DIFFUSION-LIMITED RECESSION OF A LINER SLIT
Comments on one line for a metal film between two nitride layers

The line: d(t) = √(d0² + 2 D Cs Vm t) − d0, with d0 = (w/π) ln(2R/w)

THE MODEL BEHIND THE LINE

Comment 1, on the geometry. A metal film of thickness w stands on edge between two nitride layers, in the arrangement of an aluminium film between titanium nitride layers. Its top edge faces a polishing liquid. The metal dissolves and the nitride is taken as inert, so the film sinks between two fixed walls and leaves a slit of width w and depth d(t). Depth is counted from the nitride surface, which stays in place during the time considered, and d(0) = 0. The film is long in the third direction, so all amounts are counted per unit length of edge.

Comment 2, on the symbols. C is the concentration of dissolved metal, in moles of metal atoms per volume of liquid. D is its diffusion coefficient. Vm is the volume of solid that holds one mole of metal atoms. At the base of the slit the liquid is saturated, C = Cs, and in the bulk C = 0. The product φ = Cs Vm is a pure number: it compares the metal content of saturated liquid with that of the same volume of solid. The premise φ < 1 is used in the bounds of the second derivation.

Comment 3, on the outer region. Metal that leaves the mouth fans out over the nitride surface. The model describes this region as a half-cylindrical shell around the mouth, from r = w/2 to r = R, with R > w/2. The concentration depends on r alone and vanishes at r = R. The small half-disc r < w/2 is given neither resistance nor storage, so the concentration Cm at the mouth is also that at r = w/2. The length d0 is the length of slit that would resist diffusion as strongly as the shell does, as the next comments show.

FIRST DERIVATION: RESISTANCES IN SERIES

Comment 4, on the flow through the slit. Let N be the amount of metal that leaves per unit time and unit length of edge. Suppose that the concentration profile is steady at each instant for the depth reached at that instant. Then N is the same through every cross-section. In the slit the cross-section is w, the profile is a straight line, and Fick's law gives

N = w D (Cs − Cm)/d, or Cs − Cm = N d/(w D).

Comment 5, on the flow through the shell. At radius r the cross-section is πr, so N = −πr D dC/dr. Division by πrD and integration from w/2 to R, where C falls from Cm to 0, gives

Cm = (N/(πD)) ln(2R/w) = N d0/(w D), with d0 = (w/π) ln(2R/w).

The second form has the shape of the slit formula with d0 in place of d. This is the meaning of d0 as an equivalent length.

Comment 6, on adding the two. The unknown Cm drops out of the sum of the two concentration differences:

Cs = N (d + d0)/(w D), so N = w D Cs/(d + d0).

Comment 7, on the step from flow to recession. When the base sinks by dd, the solid loses w dd/Vm moles per unit length. With storage in the liquid neglected, all of it leaves through the shell, so (w/Vm) dd/dt = N and

dd/dt = D Cs Vm/(d + d0).

The width w cancels here and survives inside d0.

Comment 8, on the integration. Separate the variables: (d + d0) dd = D Cs Vm dt. Integrate from depth 0 at time 0:

(d + d0)²/2 − d0²/2 = D Cs Vm t.

Hence (d + d0)² = d0² + 2 D Cs Vm t. Since d + d0 is positive, the positive root applies, and the line follows.

SECOND DERIVATION: A WEIGHTED BALANCE WITHOUT STEADY PROFILES

Comment 9, on the starting equations. Now let the profile change in time as diffusion demands. Let x run from the mouth (x = 0) down to the base (x = d). Subscripts x, r and t denote derivatives. The liquid is at rest, and the volume opened by the film is filled by liquid at concentration Cs. Then

in the slit: C_t = D C_xx, with C = Cs at x = d;
in the shell: C_t = (D/r)(r C_r)_r, with C = 0 at r = R;
at the mouth: C is continuous, and w C_x(0) = −π(w/2) C_r(w/2).

The last condition states that what leaves the slit enters the shell.

Comment 10, on the balance at the moving base. A sinking base releases 1/Vm moles per unit volume of solid. Of these, Cs stay behind in the newly opened liquid volume and the rest must diffuse away:

(1/Vm − Cs) dd/dt = D C_x(d).

Comment 11, on the choice of weight. Define a function h that solves the steady problem with unit slope in the slit:

h = d0 + x in the slit, h = (w/π) ln(R/r) in the shell.

It is continuous at the mouth, where both forms equal d0. It vanishes at r = R, and it satisfies the same flow condition at the mouth as C. Form the weighted content of the liquid

M(t) = w ∫ h C dx (from 0 to d) + π ∫ h C r dr (from w/2 to R).

Comment 12, on the time derivative of M. The moving limit contributes w (d0 + d) Cs dd/dt. The rest comes from C_t, replaced through the diffusion equations and integrated by parts. The slit gives

w D [(d0 + d) C_x(d) − Cs − d0 C_x(0) + Cm].

The shell gives

−π D d0 (w/2) C_r(w/2) − w D Cm = w D d0 C_x(0) − w D Cm,

where the mouth condition was used. In the sum both mouth terms cancel:

dM/dt = w (d0 + d) [Cs dd/dt + D C_x(d)] − w D Cs.

By Comment 10 the square bracket equals (1/Vm) dd/dt. Hence

dM/dt = (w/Vm)(d0 + d) dd/dt − w D Cs.

Comment 13, on the integral. Integration from 0 to t and multiplication by 2Vm/w give

(d0 + d)² = d0² + 2 D Cs Vm t + (2Vm/w)[M(t) − M(0)].

No profile has been guessed. The line differs from this identity by the last term, which measures the change in stored metal.

Comment 14, on the size of the storage term. Let the initial concentration lie between 0 and Cs. By the maximum principle for diffusion, C then stays between 0 and Cs. Replacing C by Cs in M gives an upper bound:

0 ≤ M(t) ≤ w Cs {[(d0 + d)² − d0²]/2 + S},
S = ∫ r ln(R/r) dr (from w/2 to R) = (R² − w²/4)/4 − (w²/8) ln(2R/w).

At t = 0 the slit has no depth, so 0 ≤ M(0) ≤ w Cs S. Write Q = (d0 + d)² − d0². The identity of Comment 13 then gives Q ≥ 2φDt − 2φS from below, and Q ≤ 2φDt + φQ + 2φS from above. Solved for Q:

2φ(Dt − S) ≤ (d0 + d)² − d0² ≤ 2φ(Dt + S)/(1 − φ).

Comment 15, on the limit. Divide by 2φDt. The lower bound becomes 1 − S/(Dt) and the upper bound (1 + S/(Dt))/(1 − φ). Both tend to 1 when φ → 0 and S/(Dt) → 0. In this limit (d0 + d)² − d0² = 2 D Cs Vm t to leading order, and the positive root is again the line.

WHAT EACH ROUTE ASSUMES

Comment 16, on the premises shared by both. The walls and the nitride surface are inert and fixed. The base stays flat and saturated, so the surface reaction sets no limit of its own. D, Cs and Vm are constant. The liquid is at rest in slit and shell, and the bulk concentration is zero. The outer region is the half-cylindrical shell of Comment 3.

Comment 17, on the first route. It assumes in addition that the profile is steady at each instant and that metal stored in the liquid can be left out of the balance. It yields the line in a few steps, but no measure of the error made by these two premises.

Comment 18, on the second route. It drops both of these premises. In their place it needs an initial concentration between 0 and Cs, a concentration field smooth enough for the integrations by parts, and φ < 1. It yields bounds at every time, and the line as their common limit for small φ and Dt large compared with S.

READING THE LINE

Comment 19, on "linear at first, then as the square root". Define t0 = d0²/(2 D Cs Vm). The line becomes d = d0 [√(1 + t/t0) − 1]. For t much smaller than t0 it reduces to d = D Cs Vm t/d0. For t much larger than t0, the ratio of d to √(2 D Cs Vm t) tends to 1. The passage between the two is described by the local exponent

n = (t/d) dd/dt = 1/2 + d0/(2(d0 + d)),

which falls steadily from 1 at zero depth towards 1/2 at great depth.

The passage from linear to square-root recession is plotted as d/d0 against t/t0 on logarithmic axes, a scaled form in which no parameter is left to fix. The line follows the linear law d = D Cs Vm t/d0 at early times and approaches the square-root law d = √(2 D Cs Vm t) from below at late times. The two laws cross at t = 4t0, where both give a depth of 2d0 and the line gives 1.24 d0.

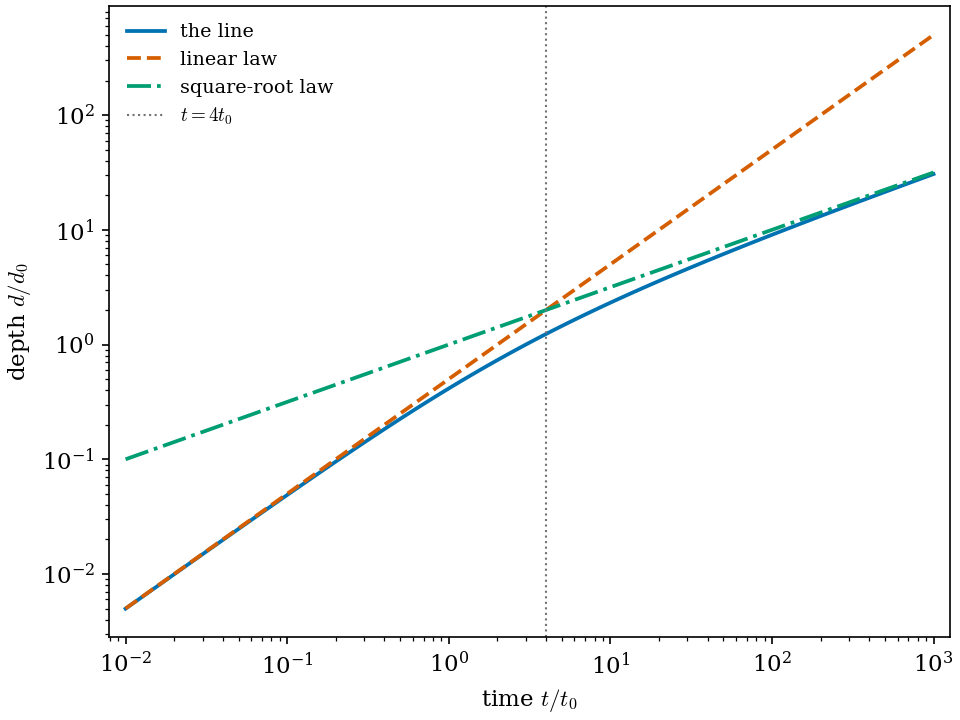

Comment 20, on the offset that remains. The difference d − √(2 D Cs Vm t) tends to −d0 and not to zero. A pure square-root law therefore keeps an absolute error of d0 at late times, while its relative error vanishes.

Comment 21, on finding d0 from depths. Solved for time, the line reads t = (d² + 2 d0 d)/(2 D Cs Vm), so

t/d = (d + 2 d0)/(2 D Cs Vm).

A plot of t/d against d is straight. Its intercept divided by its slope is 2 d0, and its slope is the inverse of 2 D Cs Vm. One set of depths thus separates the outer resistance from the product D Cs Vm.

Comment 22, on a start from an existing recess. If the depth is d1 at time 0, the integration of Comment 8 starts there and gives (d + d0)² = (d1 + d0)² + 2 D Cs Vm t. The increase of (d + d0)² over an interval depends only on its duration, while the increase of d depends also on the depth at its start.

Comment 23, on film thickness. At fixed R, the derivative of d0 with respect to w is [ln(2R/w) − 1]/π. It is positive when 2R/w exceeds the base of natural logarithms. Under that condition a thinner film has a smaller d0 and starts to recede faster. At late times two films of different thickness both follow the square root, and their depths differ by the difference of their d0.

A MODEL FILM IN NUMBERS

Comment 24, on the inputs. Take a film of thickness w = 100 nm and an assumed outer radius R = 10000 nm. The other assumed parameters are D = 10⁻⁹ m²/s, Cs = 0.1 mol/m³ and Vm = 10 cm³/mol. The results belong to this model film. They give φ = 1.00 × 10⁻⁶, d0 = 169 nm and t0 = 14.2 s. The initial recession rate is 5.93 nm/s.

Comment 25, on the course in time.

t = 1 s: d = 5.83 nm, n = 0.983
t = 10 s: d = 51.4 nm, n = 0.883
t = 60 s: d = 217 nm, n = 0.719
t = 600 s: d = 940 nm, n = 0.576

Comment 26, on confusing d0 with R. With R inserted in place of d0, the depth after 60 s would come out as 6.00 nm instead of 217 nm, and the initial rate would be too low by a factor of 59.3. The fanning-out of the flow in the shell accounts for the difference.

Comment 27, on the storage error. The time S/D is 0.0250 s, which is less than a hundredth of t0, so the linear stage contains times at which the bounds of Comment 14 are already close together. After 60 s these bounds enclose the depth in an interval 0.130 nm wide, and the line lies inside it. For this film and this time, the depth given by the first derivation is thus confirmed by the second within these bounds.